Follow the blue atom in panel (a) as it climbs away from two others held 20 $a_0$ apart. All three are identical model oscillators with polarizability $\alpha = 10\,a_0^3$, coupled only by instantaneous dipole forces. Within that model, normal modes give the exact three-body energy; $E_3$ is its third-order, triple-dipole part.

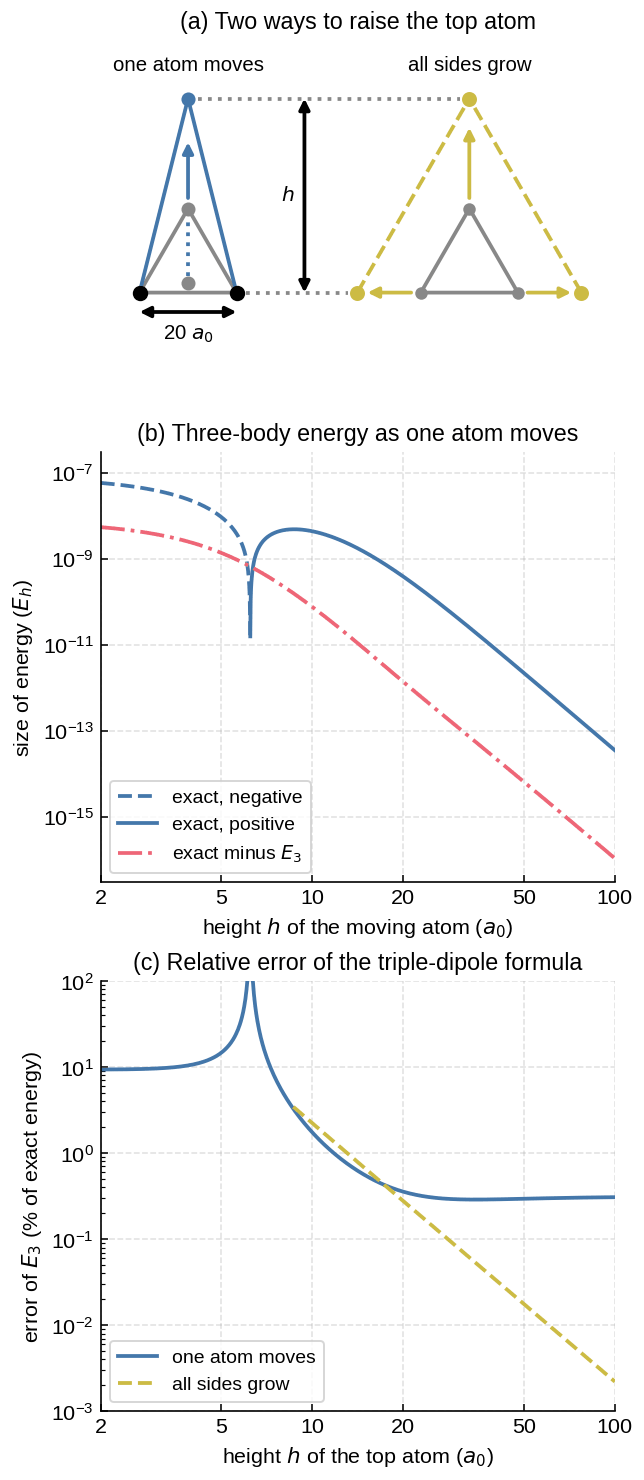

Start the reading in panel (b) to the right of the sharp dip, where the energy has changed sign. The logarithmic axis allows about one digit.

| Height $h$ ($a_0$) | Exact energy ($E_h$) | Exact minus $E_3$, size ($E_h$) |
|---:|---:|---:|
| 10 | $4\times10^{-9}$ | $8\times10^{-11}$ |
| 20 | $4\times10^{-10}$ | $1\times10^{-12}$ |
| 50 | $2\times10^{-12}$ | $7\times10^{-15}$ |
| 100 | $4\times10^{-14}$ | $1\times10^{-16}$ |

Compare the rows. From 10 to 20 $a_0$ the energy drops by about one power of ten and the difference by nearly two, so the formula improves quickly. From 20 to 100 $a_0$ both drop by about four. The atom is still leaving, but the formula has stopped improving.

Test that on panel (b), where equal vertical gaps mean equal ratios. Mark the gap between the two curves at 20 $a_0$ on a strip of paper and slide it right: it fits all the way to 100. Slide it left to 10 and it is too long.

The reason lies in the side that never grows. $E_3$ uses each dipole coupling once, so far out it scales as $\alpha^3/(L^3h^6)$, with $L$ the fixed base. The largest fourth-order terms use the base twice and one long side twice, giving $\alpha^4/(L^6h^6)$. The height cancels from their ratio. With the angular factors for a distant atom, the relative error tends to

$$\frac{5}{2}\,\frac{\alpha}{L^3}=\frac{5}{2}\times\frac{10}{8000}\approx0.3\%.$$

Check this against the right end of the solid curve in panel (c). Then drop to the dashed curve at the same height: there the base has grown too, and the error keeps falling as $h^{-3}$. The gap between the two ends is the price of leaving one pair close.

These percentages measure only the dipole model's higher orders. For real atoms, higher multipoles and retardation add corrections that can be larger.